# Chemical transport: crossover pressure between surface and diffusion control

## 1. System and premises

A solid A is carried from one end of a sealed tube to the other by the reversible reaction

$$\mathrm{A(s)+B(g)\rightleftharpoons C(g)}. \tag{1}$$

Reaction (1) runs forward at the source, $z=0$, and backward at the sink, $z=L$. Transport consists of three steps in series: uptake of A at the source, diffusion of C along the tube, and release of A at the sink. The aim is the steady rate as a function of total pressure.

**Conventions**

- The tube has length $L$, inner diameter $d\le L$ and cross-section $S=\pi d^2/4$.
- Index $i=1$ marks the source and $i=2$ the sink. Their temperatures are $T_1$ and $T_2$, with mean $\bar T=(T_1+T_2)/2$.
- $P$ is the total pressure, $c$ the total molar concentration of the gas and $R$ the gas constant.
- $x(z,t)$ is the mole fraction of C; that of B is $1-x$. The symbols $x_1$, $x_2$ denote equilibrium values. The actual values next to the two solid faces are $x(0)$, $x(L)$.
- $N_\mathrm{B}$ and $N_\mathrm{C}$ are molar fluxes in the frame of the tube, positive towards the sink.
- $J$ is the steady transport rate, in moles of A per unit area and time.
- When $P$ is varied, $T_1$, $T_2$ and $L$ are held fixed.

**Premises**

- **P1.** The gas is an ideal mixture of B and C, with no further species and no reaction in the gas phase. The one condensed phase is pure A, with unit activity at every pressure.
- **P2.** The problem is one-dimensional. Source and sink are flat faces of area $S$, treated as fixed in position. The side wall is inert.
- **P3.** The gas is a continuum at uniform pressure and obeys Fick's law. Buoyant convection and thermal diffusion are excluded.
- **P4.** The binary diffusion coefficient is $D=D_1/P$, with $D_1$ independent of pressure and composition. The subscript of $D_1$ does not refer to the source.
- **P5.** At each face the forward reaction is first order in the concentration of B, and the reverse reaction first order in that of C. The rate coefficients depend on the temperature of the face, but not on pressure or composition.
- **P6.** The gas properties $c$ and $D$ are evaluated at $\bar T$ throughout the tube, so $c=P/(R\bar T)$. The end temperatures enter through the surface coefficients and equilibrium constants. Section 9 removes this premise.

## 2. Equilibrium at the two ends

With unit activity of A and standard pressure $p^\circ$, the law of mass action at temperature $T_i$ reads

$$K_i=\frac{p_\mathrm{C}/p^\circ}{p_\mathrm{B}/p^\circ}=\frac{x_iP}{(1-x_i)P}.$$

The pressure cancels because (1) has one gas molecule on each side. Hence

$$x_i=\frac{K_i}{1+K_i},\qquad \Delta x\equiv x_1-x_2=\frac{K_1-K_2}{(1+K_1)(1+K_2)}. \tag{2}$$

The equilibrium mole fractions, and with them the driving force $\Delta x$, stay fixed when $P$ changes.

Label the ends so that $K_1>K_2$, that is $\Delta x>0$. For a reaction enthalpy $\Delta H^\circ$ that is constant between the two temperatures, the van 't Hoff equation $d\ln K/dT=\Delta H^\circ/(RT^2)$ integrates to

$$\ln\frac{K_1}{K_2}=\frac{\Delta H^\circ}{R}\left(\frac1{T_2}-\frac1{T_1}\right). \tag{3}$$

The source is therefore the hot end for an endothermic reaction and the cold end for an exothermic one.

Reaction (1) conserves the amount of gas. A tube sealed with $n_0$ moles of B holds $n_0$ moles of gas at all later times, so

$$P=\frac{n_0R\bar T}{SL}. \tag{4}$$

The pressure is set by the charge of B and does not change as transport proceeds.

## 3. Rate law at a face

Let $r_i$ be the net amount of C formed per unit area and time at face $i$. By P5,

$$r_i=k_i^+c\,(1-x)-k_i^-c\,x ,$$

where $x$ is the mole fraction next to the face. The coefficients $k_i^\pm$ have the dimension of a velocity.

The net rate must vanish at $x=x_i$. This gives $k_i^+/k_i^-=x_i/(1-x_i)=K_i$. Define the **surface exchange coefficient**

$$k_i=k_i^++k_i^- .$$

Then $k_i^+=k_ix_i$, and collecting the terms in $x$ gives

$$r_i=c\,(k_i^+-k_ix)=k_i\,c\,(x_i-x). \tag{5}$$

No expansion about equilibrium was made: under P5, Eq. (5) holds for any $x$ between 0 and 1. At given $x$, the rate is proportional to $c$ and hence to $P$.

## 4. Transport through the gas

With no reaction in the gas, each species obeys a continuity equation:

$$\frac{\partial (cx)}{\partial t}=-\frac{\partial N_\mathrm{C}}{\partial z},\qquad \frac{\partial [c(1-x)]}{\partial t}=-\frac{\partial N_\mathrm{B}}{\partial z}.$$

By P3, P6 and Eq. (4), $c$ is constant in space and time. Adding the two equations shows that $N_\mathrm{B}+N_\mathrm{C}$ is independent of $z$. At the source one B is consumed for each C released, so the sum is zero there. Thus

$$N_\mathrm{B}+N_\mathrm{C}=0\quad\text{for all }z. \tag{6}$$

Fick's law for a binary mixture, written in the frame of the tube, is

$$N_\mathrm{C}=x\,(N_\mathrm{B}+N_\mathrm{C})-cD\,\frac{\partial x}{\partial z}.$$

The first term is the Stefan flow, and it vanishes by (6). What remains is equimolar counterdiffusion:

$$N_\mathrm{C}=-cD\,\frac{\partial x}{\partial z},\qquad \frac{\partial x}{\partial t}=D\,\frac{\partial^2x}{\partial z^2}. \tag{7}$$

The C formed at the source leaves in the positive direction, so $N_\mathrm{C}(0)=r_1$. The C arriving at the sink is consumed there, so $N_\mathrm{C}(L)=-r_2$. With (5), the boundary conditions are

$$N_\mathrm{C}(0)=k_1c\,[x_1-x(0)],\qquad N_\mathrm{C}(L)=k_2c\,[x(L)-x_2]. \tag{8}$$

By P4 and P6, the coefficient in the flux is

$$cD=\frac{P}{R\bar T}\,\frac{D_1}{P}=\frac{D_1}{R\bar T}. \tag{9}$$

A higher pressure supplies more carriers and slows each of them in the same ratio. At a given gradient of $x$, the diffusive flux is independent of $P$.

## 5. Steady state: three resistances in series

In the steady state $N_\mathrm{C}$ is independent of $z$. Each molecule of C carries one formula unit of A, so $N_\mathrm{C}=J$. By (7) the profile $x(z)$ is linear, and $J=cD\,[x(0)-x(L)]/L$.

Solve this relation and the two conditions (8) for the drops in mole fraction:

$$x_1-x(0)=\frac{J}{c\,k_1},\qquad x(0)-x(L)=\frac{JL}{c\,D},\qquad x(L)-x_2=\frac{J}{c\,k_2}. \tag{10}$$

Add the three equations. The unknown values $x(0)$ and $x(L)$ cancel, leaving

$$J=\frac{c\,\Delta x}{\rho},\qquad \rho=\frac1{k_1}+\frac LD+\frac1{k_2}. \tag{11}$$

The total resistance $\rho$ is the sum of two surface resistances and one diffusion resistance. Combine the surface terms into one coefficient $k_s$:

$$\frac1{k_s}=\frac1{k_1}+\frac1{k_2}.$$

Insert $c=P/(R\bar T)$ and $D=D_1/P$ in (11):

$$J=\frac{\Delta x}{R\bar T}\;\frac{P}{1/k_s+LP/D_1}. \tag{12}$$

All pressure dependence is now explicit, since $\Delta x$, $k_s$ and $D_1$ are independent of $P$ by (2), P5 and P4.

## 6. The crossover pressure

In the denominator of (12) the surface resistance is constant, while the diffusion resistance grows in proportion to $P$. They are equal at one pressure, defined by $LP^*/D_1=1/k_s$:

$$\boxed{P^*=\frac{D_1}{L}\left(\frac1{k_1}+\frac1{k_2}\right)} \tag{13}$$

Take the factor $L/D_1$ out of the denominator of (12):

$$\boxed{J=J_\infty\,\frac{P}{P+P^*},\qquad J_\infty=\frac{D_1\,\Delta x}{R\bar T L}} \tag{14}$$

Equations (13) and (14) hold under premises P1–P6.

**Surface control, $P\ll P^*$.** The rate approaches

$$J_s=J_\infty\frac{P}{P^*}=\frac{k_s\,\Delta x}{R\bar T}\,P. \tag{15}$$

This limit is proportional to $P$ and contains neither $D_1$ nor $L$.

**Diffusion control, $P\gg P^*$.** The rate approaches $J_\infty$. This limit is independent of $P$, inversely proportional to $L$, and contains neither $k_1$ nor $k_2$.

**At the crossover.** The asymptotes $J_s(P)$ and $J_\infty$ intersect at $P=P^*$. The rate there is $J_\infty/2$, half the value of either asymptote.

**Width of the transition.** From (14) and (15),

$$1-\frac{J}{J_s}=\frac{P}{P+P^*},\qquad 1-\frac{J}{J_\infty}=\frac{P^*}{P+P^*}.$$

Both differences are positive, so $J$ lies below both asymptotes. It is within a fraction $\varepsilon$ of $J_s$ for $P\le\varepsilon P^*/(1-\varepsilon)$. It is within the same fraction of $J_\infty$ for $P\ge(1-\varepsilon)P^*/\varepsilon$. For $\varepsilon=1/10$ the transition extends from $P^*/9$ to $9P^*$.

The rate follows the surface limit $J_s$ at low pressure, bends over where the two asymptotes cross at $P=P^*$, and levels off towards the diffusion limit $J_\infty$. On the logarithmic axes of the plot, its gap to the nearer asymptote is widest at the crossing, where it amounts to a factor of 2. With $T_1$, $T_2$ and $L$ held fixed, $J/J_\infty$ against $P/P^*$ is the same curve for every system that obeys P1–P6.

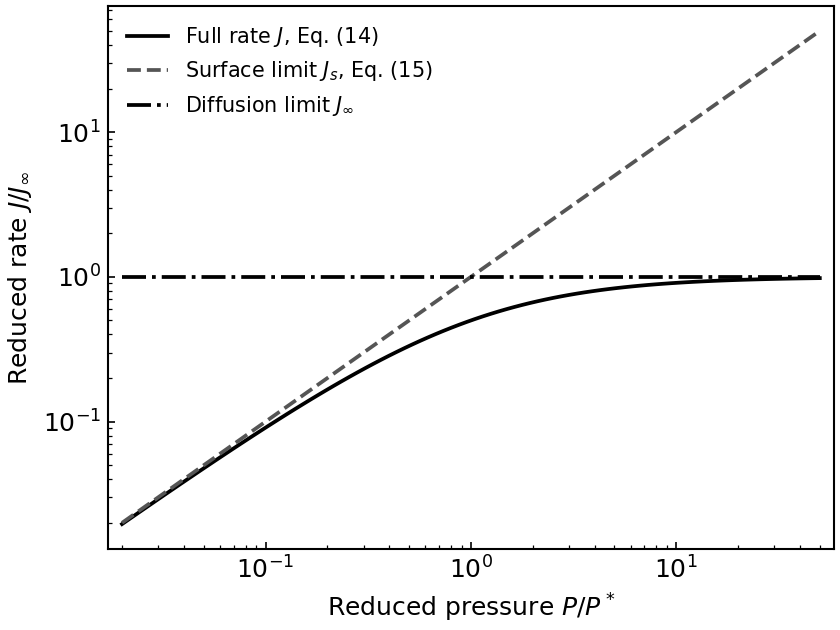

**Apparent order in pressure.** Differentiating $\ln J=\ln J_\infty+\ln P-\ln(P+P^*)$ gives

$$\nu\equiv\frac{\partial\ln J}{\partial\ln P}=\frac{P^*}{P+P^*}. \tag{16}$$

The order falls smoothly from 1 to 0 and equals $1/2$ at $P^*$.

## 7. Consequences

**Division of the driving force.** Divide each drop in (10) by $\Delta x=J\rho/c$. The shares taken by source, gas and sink are

$$f_1=\frac{1}{k_1\rho},\qquad f_D=\frac{L}{D\rho}=\frac{P}{P+P^*},\qquad f_2=\frac{1}{k_2\rho}. \tag{17}$$

They sum to 1, so $f_1+f_2=\nu$. The compositions next to the faces are

$$x(0)=x_1-f_1\Delta x,\qquad x(L)=x_2+f_2\Delta x. \tag{18}$$

For $P\gg P^*$ both $f_1$ and $f_2$ tend to zero. Each face is then in equilibrium with the adjacent gas, and the whole drop lies along the tube.

For $P\ll P^*$ the share $f_D$ tends to zero, with $f_1\to k_2/(k_1+k_2)$ and $f_2\to k_1/(k_1+k_2)$. The gas becomes uniform, with composition

$$x\to\frac{k_1x_1+k_2x_2}{k_1+k_2}.$$

This value lies nearer to the equilibrium composition of the faster face.

**Meaning of control.** Differentiate (11) at fixed $P$ and $\Delta x$:

$$\frac{\partial\ln J}{\partial\ln k_i}=f_i,\qquad \frac{\partial\ln J}{\partial\ln D_1}=-\frac{\partial\ln J}{\partial\ln L}=f_D .$$

The share of the driving force that a step takes equals the sensitivity of the rate to that step. Below $P^*$ the two faces together have the larger share; above $P^*$ the gas has it.

**Dependence of $P^*$ on the parameters.** At given $k_1$ and $k_2$, Eq. (13) does not contain $\Delta x$. It is symmetric in the two faces, and the slower face gives the larger term. The product $P^*L=D_1/k_s$ is independent of length: doubling $L$ halves both $P^*$ and $J_\infty$ and leaves $J_s$ unchanged.

**Linear form.** The reciprocal of (14) is

$$\frac1J=\frac1{J_\infty}+\frac{P^*}{J_\infty}\,\frac1P .$$

Thus $1/J$ is linear in $1/P$, and the ratio of slope to intercept is $P^*$. Rates at two pressures determine $P^*$ without knowledge of $\Delta x$.

## 8. Approach to the steady state

Let $u(z,t)$ be the deviation of $x$ from the steady profile, and let a prime denote $\partial/\partial z$. Subtracting the steady solution from (7) and (8) gives

$$\frac{\partial u}{\partial t}=Du'',\qquad Du'(0)=k_1u(0),\qquad -Du'(L)=k_2u(L).$$

Multiply the differential equation by $u$, integrate by parts and insert the boundary conditions:

$$\frac{d}{dt}\int_0^L\frac{u^2}{2}\,dz=-k_1u(0)^2-k_2u(L)^2-D\int_0^L u'^2\,dz .$$

The right side is negative unless $u$ vanishes identically. The steady state is therefore unique, and every mode of the deviation decays.

To find the decay times, put

$$u=\cos\left(\frac{\mu z}{L}-\varphi\right)\exp\left(-\frac{\mu^2Dt}{L^2}\right),\qquad b_i=\frac{k_iL}{D}=\frac{k_i}{k_s}\,\frac{P}{P^*}.$$

The condition at the source gives $\tan\varphi=b_1/\mu$. The condition at the sink gives $\tan(\mu-\varphi)=b_2/\mu$. Together,

$$\mu=\arctan\frac{b_1}{\mu}+\arctan\frac{b_2}{\mu}+m\pi,\qquad m=0,1,2,\dots \tag{19}$$

For $\mu>0$ the left side rises and the right side falls, so each $m$ has one root. The problem is of regular Sturm–Liouville type, so these modes form a complete set. The smallest root $\mu_0$ lies between 0 and $\pi$ and gives the longest decay time,

$$\tau=\frac{L^2}{D\mu_0^2}. \tag{20}$$

Equation (14) describes the transport at times $t\gg\tau$.

## 9. Temperature-dependent gas properties

Drop P6 and impose a temperature profile $T(z)$ that does not depend on $P$. Then $c=P/[RT(z)]$. By P4, the product $G(z)=PD(z)$ is independent of pressure.

In the steady state both fluxes are still constant along the tube, so (6) still holds. Fick's law becomes $J=-[G/(RT)]\,dx/dz$, which integrates to

$$x(0)-x(L)=JW,\qquad W=\int_0^L\frac{RT(z)}{G(z)}\,dz .$$

The surface drops in (10) now contain the local concentrations and equal $JRT_i/(k_iP)$. Adding the three drops gives

$$\Delta x=J\left[W+\frac RP\left(\frac{T_1}{k_1}+\frac{T_2}{k_2}\right)\right].$$

Since $W$ is independent of $P$, the rate keeps the form (14), with the constants

$$\tilde J_\infty=\frac{\Delta x}{W},\qquad \tilde P^*=\frac RW\left(\frac{T_1}{k_1}+\frac{T_2}{k_2}\right). \tag{21}$$

Setting all temperatures to $\bar T$ and $G=D_1$ returns (13) and (14).

For a closed form, assume a linear profile $T(z)$ and the model law $G=D_1(T/\bar T)^{3/2}$. Substituting $dz=L\,dT/(T_2-T_1)$ gives

$$W=\frac{R\bar T^{3/2}L}{D_1(T_2-T_1)}\int_{T_1}^{T_2}\frac{dT}{\sqrt T}=\frac{R\bar TL}{D_1}\,\frac{2\sqrt{\bar T}}{\sqrt{T_1}+\sqrt{T_2}}. \tag{22}$$

## 10. The continuum premise as a condition on pressure

Define a mean free path by $\lambda=3D/\bar v$. Here $\bar v=\sqrt{8R\bar T/(\pi M_\mathrm{C})}$ is the Maxwell mean speed of C, of molar mass $M_\mathrm{C}$. Since C is heavier than B, this choice gives the larger of the two possible lengths.

The continuum premise P3 is taken to mean $\lambda\ll d$. With P4,

$$\frac{\lambda}{d}=\frac{P_\lambda}{P},\qquad P_\lambda=\frac{3D_1}{\bar v\,d}. \tag{23}$$

The proportional law (15) thus applies in the window $P_\lambda\ll P\ll P^*$. By (13), such a window exists if

$$k_s\ll\frac{\bar v\,d}{3L}.$$

Surface control within the continuum range requires exchange that is slow compared with molecular motion.

## 11. Illustration: iron with iodine

Take A = Fe, B = I₂ and C = FeI₂:

$$\mathrm{Fe(s)+I_2(g)\rightleftharpoons FeI_2(g)}.$$

The ampoule is treated as a model system obeying P1–P6. In particular, the model gas consists of I₂ and FeI₂, and no iodide condenses. The equilibrium constants, exchange coefficients and $D_1$ are assumed round values. All results below belong to this model and are not measured properties of iron and iodine.

| Quantity | Value | Status |
|---|---|---|
| Length $L$ | 10 cm | given |
| Inner diameter $d$ | 2 cm | given |
| Temperatures $T_1$, $T_2$ | 1100 K, 1000 K | given |
| Atomic masses of Fe, I | 55.845 amu, 126.904 amu | given |
| Equilibrium constants $K_1$, $K_2$ | 25, 20 | assumed |
| Exchange coefficients $k_1$, $k_2$ | 10 cm/s, 5 cm/s | assumed |
| $D_1$ at $\bar T$ | 3 Pa m²/s | assumed |

**Driving force.** The mean temperature is 1050 K. Equation (2) gives $x_1$ = 0.9615, $x_2$ = 0.9524 and $\Delta x$ = 0.00916. By (3), the assumed constants correspond to $\Delta H^\circ$ = 20.4 kJ/mol. The model reaction is endothermic, and iron moves from the hot end to the cold end.

**Crossover.** The surface resistances are $1/k_1$ = 10 s/m and $1/k_2$ = 20 s/m, so $k_s$ = 3.33 cm/s. Equation (13) gives

$P^*$ = **900 Pa**.

At this pressure $D$ = 33.3 cm²/s. The diffusion resistance $L/D$ = 30 s/m equals the sum of the surface resistances.

The shares (17) at $P^*$ are $f_1=1/6$, $f_D=1/2$ and $f_2=1/3$. By (18), the mole fraction of FeI₂ falls from 0.9600 next to the source to 0.9554 next to the sink.

**Rates.** Equation (14) gives $J_\infty$ = 3.15 × 10⁻⁵ mol/(m² s). Once the steady state is established, the mass of iron deposited in a further time $t$ is $JStM_\mathrm{Fe}$, with $M_\mathrm{Fe}$ the molar mass of iron and $S$ = 3.14 cm². For $t$ = 3600 s, one hour, its upper limit is 1.99 mg. The iodine charge needed for each pressure follows from (4).

| $P/P^*$ | $P$ (Pa) | I₂ charge (mg) | $J/J_\infty$ | Order $\nu$ | Fe per hour in the steady state (mg) |
|---|---|---|---|---|---|
| 1/9 | 100 | 0.0913 | 1/10 | 9/10 | 0.199 |
| 1/3 | 300 | 0.274 | 1/4 | 3/4 | 0.497 |
| 1 | 900 | 0.822 | 1/2 | 1/2 | 0.994 |
| 3 | 2700 | 2.47 | 3/4 | 1/4 | 1.49 |
| 9 | 8100 | 7.40 | 9/10 | 1/10 | 1.79 |

**Continuum condition.** The mean speed of FeI₂ is 268 m/s, so (23) gives $P_\lambda$ = 1.68 Pa. At the lowest tabulated pressure $\lambda/d$ = 0.017. The ratio is below 1/50 in every row.

**Steady state.** Equations (19) and (20) give $\tau$ = 0.98 s at $P^*$ and 3.4 s at $9P^*$.

**Mean-temperature premise.** With the linear profile and the assumed law for $G$, Eqs. (21) and (22) give $\tilde P^*$ = 885 Pa. This is 1.6 % below the value from (13).

**Effect of the iodine charge.** Tripling the charge from 0.0913 mg to 0.274 mg, below the crossover, multiplies the rate by 5/2. Tripling it from 2.47 mg to 7.40 mg, above the crossover, multiplies the rate by 6/5. The crossover itself, at 900 Pa, corresponds to 0.822 mg of iodine and a steady transport of 0.994 mg of iron per hour.